Spallation depth under stress confinement

Premises and conventions

A solid fills z > 0, and its surface z = 0 is free of traction. The stress σ = σ_zz is positive in tension. The displacement u points along z and is positive into the solid; the strain is ε = ∂u/∂z.

(A) The solid is a homogeneous cubic crystal with a cube axis along z. Before the pulse it is at rest and unstressed at temperature T₀. The heating is uniform along the surface, so the lateral strains vanish.

(B) The response is linear and thermoelastic, with constant density ρ, elastic constants C₁₁ and C₁₂, linear expansion coefficient α > 0 and heat capacity per volume C_V. There is no plastic flow, melting or damping. Strain does not act back on the temperature, so one set of elastic constants serves for slow and fast deformation.

(C) The pulse deposits the heat U(z) = U₀ exp(−az) per volume, with a > 0. The heat acts on the lattice as soon as it is deposited and stays where it is deposited. The absorbed fluence is Φ = ∫₀^∞ U dz = U₀/a.

(D) The solid breaks on a plane of constant z as soon as σ on that plane reaches the strength S > 0. This separation of a surface layer is called spallation.

Problems 1 to 4 take the heating as instantaneous at t = 0. Problem 5 gives the pulse a duration.

Problem 1. The stress left by instant heating

Express σ through ε and U. Find the state just after the heating and the equation that governs σ afterwards.

Solution. Hooke's law acts on the strain minus the free thermal strain αΔT, which is the same along all three axes. The strain is ε along z and zero along the other two axes:

σ = C₁₁(ε − αΔT) + 2C₁₂(0 − αΔT) = C₁₁ε − (C₁₁ + 2C₁₂)αΔT.

With ΔT = U/C_V,

σ = C₁₁ε − gU,  g = (C₁₁ + 2C₁₂)α/C_V.  (1)

The Grüneisen parameter g is the rise of pressure per deposited energy density at fixed volume. A stable crystal has C₁₁ + 2C₁₂ > 0, so α > 0 gives g > 0.

Newton's law for a slice of the solid is

ρ ∂²u/∂t² = ∂σ/∂z.  (2)

At each depth z > 0 the force density on the right is finite. In a vanishing heating time it produces neither velocity nor displacement. The solid is therefore heated at fixed volume, which is the meaning of stress confinement. Just after the heating ε = 0 and ∂ε/∂t = 0, and (1) gives

σ(z, 0) = −p₀ exp(−az),  ∂σ/∂t(z, 0) = 0,  p₀ = gU₀.  (3)

The initial stress is compressive at every depth.

For t > 0 the heat U is constant in time, so ∂²σ/∂t² = C₁₁ ∂²ε/∂t². The z derivative of (2) is ρ ∂²ε/∂t² = ∂²σ/∂z². Together,

∂²σ/∂t² = c² ∂²σ/∂z²,  c = √(C₁₁/ρ),  (4)

with the boundary condition σ(0, t) = 0.

Problem 2. Release from the free surface

Solve (4) with the initial state (3). Find the displacement and show that the solid stays connected across the front z = ct.

Solution. Extend the initial profile to negative argument as an odd function,

φ(x) = sgn(x) exp(−a|x|).

D'Alembert's solution for zero initial rate is

σ(z, t) = −(p₀/2)[φ(z − ct) + φ(z + ct)].  (5)

At z = 0 the two terms cancel because φ is odd, so the boundary condition holds. Half of the initial compression travels inward. The other half travels outward and returns from the surface with reversed sign.

The argument z + ct is positive, while z − ct changes sign at the front. Ahead of the front, for ct < z,

σ = −(p₀/2)[exp(−a(z − ct)) + exp(−a(z + ct))] = −p₀ exp(−az) cosh(act).  (6)

Behind the front, for ct > z,

σ = (p₀/2)[exp(−a(ct − z)) − exp(−a(z + ct))] = p₀ exp(−act) sinh(az).  (7)

The solid is in compression ahead of the front and in tension between the surface and the front.

For the displacement, integrate ε = (σ + gU)/C₁₁ over z. Ahead of the front, u → 0 at infinite depth fixes the constant of integration. Behind the front, (2) makes it linear in t. Its slope is fixed by the momentum balance across the front, which requires ρc times the jump of ∂u/∂t to equal minus the jump of σ. Its initial value is fixed by u(0, 0) = 0. The result is

u = [p₀/(C₁₁a)] exp(−az)[cosh(act) − 1]  for ct < z,

u = [p₀/(C₁₁a)] [exp(−act) cosh(az) − exp(−az)]  for ct > z.

Both forms satisfy (1) and (2). At z = ct both equal [p₀/(C₁₁a)] exp(−az)[cosh(az) − 1], so u is continuous along the whole path of the front and no gap opens there. The surface moves outward:

u(0, t) = −[p₀/(C₁₁a)][1 − exp(−act)].

Problem 3. Peak tension at a given depth

Find the largest tension P(z) that the plane at depth z experiences, and the time at which it occurs.

Solution. Until t = z/c the stress is (6), which is negative. Afterwards it is (7), which is positive and decays as exp(−act). The largest tension is thus the value just behind the front; take this limit as the stress on the front itself. Setting ct = z in (7),

P(z) = p₀ exp(−az) sinh(az) = (gU₀/2)[1 − exp(−2az)],  at t = z/c.  (8)

The two terms come from the two waves in (5). The reflected wave brings the tension p₀/2, which started as compression at the surface. At the same moment the outgoing wave brings the compression (p₀/2) exp(−2az), which started at depth 2z.

Just ahead of the front, (6) gives −(p₀/2)[1 + exp(−2az)]. The stress therefore jumps by p₀ as the front passes, at every depth.

From (8), P(0) = 0 and dP/dz = ap₀ exp(−2az) > 0. The peak tension starts as ap₀z, rises monotonically and approaches p₀/2 from below.

Problem 4. Depth of first failure

Find the condition for spallation and the depth z_s at which the solid breaks first. Discuss the dependence on fluence.

Solution. At a fixed time t the tension (7) grows with z up to the front. The largest tension in the whole solid is then P(ct), and it grows with t. By (D) the first break occurs on the front, at the moment when P reaches S:

(gU₀/2)[1 − exp(−2az_s)] = S,  so  exp(−2az_s) = 1 − 2S/(gU₀).

A finite solution exists if and only if the right side is positive. Hence

z_s = −ln[1 − 2S/(gU₀)]/(2a),  provided gU₀ > 2S,  (9)

and the break occurs at t_s = z_s/c. For gU₀ ≤ 2S the tension stays below S at all depths and times. The factor 2 arises because half of the initial compression travels inward and is not reflected.

Define the threshold fluence Φ_th = 2S/(ga) and the ratio r = Φ_th/Φ. For 0 < r < 1,

z_s = −ln(1 − r)/(2a) = [1/(2a)] ln[Φ/(Φ − Φ_th)].  (10)

Consequences:

(a) The depth falls as the fluence rises, since a stronger wave reaches S after a shorter path.

(b) As Φ approaches Φ_th from above, z_s diverges logarithmically.

(c) For small r, z_s = [S/(agU₀)](1 + r/2 + …).

(d) The break lies within the heated depth 1/a when r < 1 − exp(−2), that is for Φ > 1.16 Φ_th.

(e) The logarithmic sensitivity of the depth to the strength is

K = ∂ ln z_s/∂ ln S = r/[−(1 − r) ln(1 − r)].  (11)

Since r is proportional to S/Φ, the sensitivity to the fluence is −K.

Problem 5. A pulse of finite duration

Let the same heat be deposited at a constant rate during 0 < t < τ. Find the depth and time of first failure, and the condition on τ under which (9) is recovered.

Solution. The equations are linear, so the pulse is a sum of instant heatings, each with the weight dt/τ. Let σ be the solution (6), (7), taken as zero for negative times. The stress is

σ_τ(z, t) = (1/τ) ∫ σ(z, s) ds,  with s from t − τ to t.  (12)

Put b = acτ. This is the pulse duration divided by the time 1/(ac) that sound needs to cross the heated depth.

For z ≥ ct every contribution to (12) is compressive. For z < ct, split the integral at s = z/c where that point lies in the interval. Use (6) before it and (7) after it.

During the pulse, t ≤ τ, the integral starts at s = 0:

σ_τ = (p₀/b){−exp(−az) sinh(az) + sinh(az)[exp(−az) − exp(−act)]} = −(p₀/b) exp(−act) sinh(az).

There is no tension while the pulse lasts.

After the pulse, put w = c(t − τ), the depth reached by the front that left the surface at the end of the pulse. For z ≤ w the whole interval lies behind the front, and

σ_τ = f p₀ exp(−aw) sinh(az),  f = [1 − exp(−b)]/b.  (13)

For w < z < ct the interval contains the jump, and

σ_τ = (p₀/b)[exp(−az) sinh(aw) − exp(−act) sinh(az)].  (14)

The two forms agree at z = w. The first rises with z. In the second, both terms fall with z. The largest tension at time t therefore sits at z = w and equals f P(w), which grows with t. The argument of Problem 4 applies with gU₀ replaced by f gU₀:

z_s = −ln[1 − 2S/(f gU₀)]/(2a),  t_s = τ + z_s/c,  provided f gU₀ > 2S.  (15)

Equations (10) and (11) keep their form, with the threshold

Φ_th = 2S/(f ga) = 2Scτ/{g[1 − exp(−b)]}.  (16)

The factor f is the mean of exp(−by) over 0 ≤ y ≤ 1, so it falls monotonically from 1 to 0 as b grows. For small b, f = 1 − b/2 + …. The peak tension of instant heating is thus recovered for

τ ≪ 1/(ac),

which is the condition for stress confinement. With r = 2S/(gU₀) < 1 the ratio for instant heating, the argument of the logarithm in (15) is 1 − r/f = (1 − r) − rb/2 + …. The depth (9) is therefore recovered when b ≪ 1 − r as well.

Because 1 − exp(−b) < 1, (16) gives Φ_th > 2Scτ/g for every a. A pulse with a fluence below this bound causes no spallation, however thin the heated depth.

Problem 6. Speed of the detached layer

Assume that the two faces of the break carry no stress after t_s. Find the momentum per area J and the centre-of-mass speed V of the layer 0 < z < z_s, for any τ.

Solution. Integrate (2) over the layer and over time. The free surface exerts no force, so

J = ∫ σ_τ(z_s, t) dt,  with t from 0 to t_s.

Consider the unbroken solution, continued to all times. For instant heating, (6) integrated from 0 to z/c gives −p₀ exp(−az) sinh(az)/(ac). Equation (7) integrated from z/c to infinity gives the opposite value. The total impulse on any plane is zero, and the superposition (12) keeps this property.

Hence J is minus the impulse that the unbroken solution would deliver after t_s. By (13) that stress is S exp[−ac(t − t_s)], with the integral S/(ac). So

J = −S/(ac),  V = |J|/(ρz_s) = S/(ρc a z_s).  (17)

The negative sign means outward motion. After t_s no force acts on the layer, and J stays constant. The momentum depends on neither the fluence nor the pulse duration. A higher fluence gives a thinner layer and thus a faster one.

Problem 7. Parameters for nickel

Model a nickel crystal with a (001) surface at T₀ = 293 K. Use these compiled values:

C₁₁ = 248.1 GPa and C₁₂ = 154.9 GPa at room temperature (Blaschke);
α = 13.4 ppm/K at 293 K (Kaye and Laby, NPL);
Debye temperature θ = 450 K (Wikipedia).

The atomic mass is m = 58.69 amu. Assume an atom density n = 9 × 10²⁸ m⁻³, and take C_V from the Debye model at T₀. Find ρ, c, C_V and g.

Solution. The density is ρ = nm = 8770 kg/m³. By (4) the sound speed is c = 5.32 km/s, which is the same number in nm/ps.

The Debye heat capacity per volume is

C_V = 9nk_B (T₀/θ)³ ∫ x⁴/[4 sinh²(x/2)] dx,  with x from 0 to θ/T₀,

where k_B is Boltzmann's constant. With θ/T₀ = 1.54 this gives C_V = 0.891 × 3nk_B = 3.32 MJ/(m³ K).

The thermal pressure per kelvin is (C₁₁ + 2C₁₂)α = 7.48 MPa/K. By (1), g = 2.25.

These values of ρ, c, C_V and g rest on the assumed n and are the model's. By (B) they are held constant during the heating.

Problem 8. Nickel with a 1 ps pulse

The crystal of Problem 7 absorbs Φ = 20 mJ/cm² at a constant rate during τ = 1 ps. Assume a heated depth 1/a = 50 nm and a strength S = 3 GPa. Under premises (A) to (D), find for this model:

(a) the degree of stress confinement;
(b) the threshold fluence, and the largest rise of surface temperature that an anneal with this pulse can give without spallation;
(c) the pulse duration beyond which the given fluence causes no spallation;
(d) the depth and time of first failure and the speed of the layer.

Solution.

(a) Sound crosses the heated depth in 1/(ac) = 9.40 ps. Then b = 0.106 and, by (13), f = 0.949. The peak tension is 5.1 % below that of instant heating.

(b) Instant heating has the threshold 2S/(ga) = 13.3 mJ/cm². For the pulse, (16) gives Φ_th = 14.1 mJ/cm². The surface temperature rises by U₀/C_V, which at threshold is

ΔT_th = 2S/[f(C₁₁ + 2C₁₂)α] = 846 K.

A larger rise with this pulse and this heated depth breaks the model solid. The given fluence corresponds to U₀ = aΦ = 4 GJ/m³ and a rise of 1200 K, which exceeds ΔT_th.

(c) The confined pressure is p₀ = gU₀ = 9.00 GPa, so 2S/(gU₀) = 0.667. By (15), spallation ceases when f has fallen to this value. The root of [1 − exp(−b)]/b = 2S/(gU₀) is b = 0.874, or τ = 8.22 ps. Since f is monotonic, any longer pulse deposits the same heat without breaking the solid.

(d) For instant heating the peak tension tends to gU₀/2 = 4.50 GPa at large depth. This exceeds S, and (9) gives z_s = 27.5 nm.

For the pulse the limiting tension is f gU₀/2 = 4.27 GPa, still above S, and r = 0.703. Equation (15) gives z_s = 30.3 nm, which is 10 % deeper than for instant heating. By (11), K = 1.95: a small relative change in the assumed strength appears in the depth multiplied by this factor.

Compared with instant heating, the 1 ps pulse breaks the crystal deeper at every fluence above its threshold, as the plot of $z_s$ against Φ shows for 1/a = 50 nm and S = 3 GPa. The two depths lie close together at high fluence, where both are well within the heated depth. They separate as Φ falls toward 14.1 mJ/cm², where the depth for the pulse diverges; for instant heating this happens only at 13.3 mJ/cm².

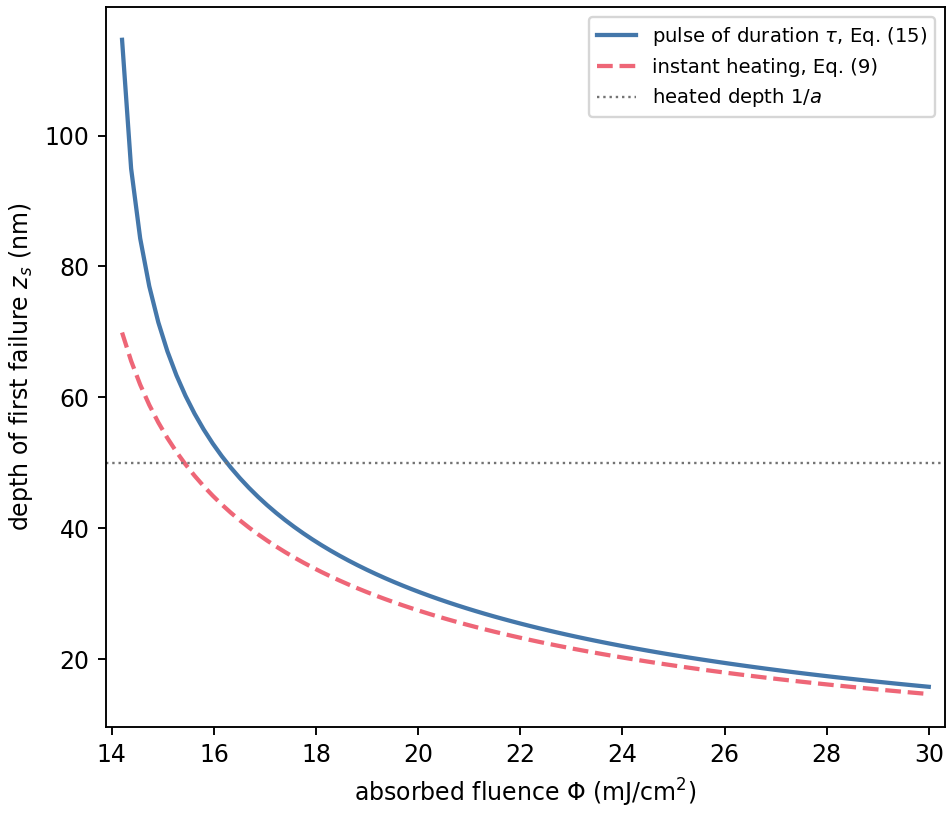

Equations (15) and (17) at three fluences show the layer becoming thinner and faster:

Φ = 15 mJ/cm²:  z_s = 69.1 nm,  V = 46.5 m/s
Φ = 17 mJ/cm²:  z_s = 43.8 nm,  V = 73.4 m/s
Φ = 20 mJ/cm²:  z_s = 30.3 nm,  V = 106 m/s

At 20 mJ/cm² the model nickel crystal breaks first at t_s = 6.70 ps after the start of the 1 ps pulse. It releases a layer 30.3 nm thick, which moves outward at 106 m/s.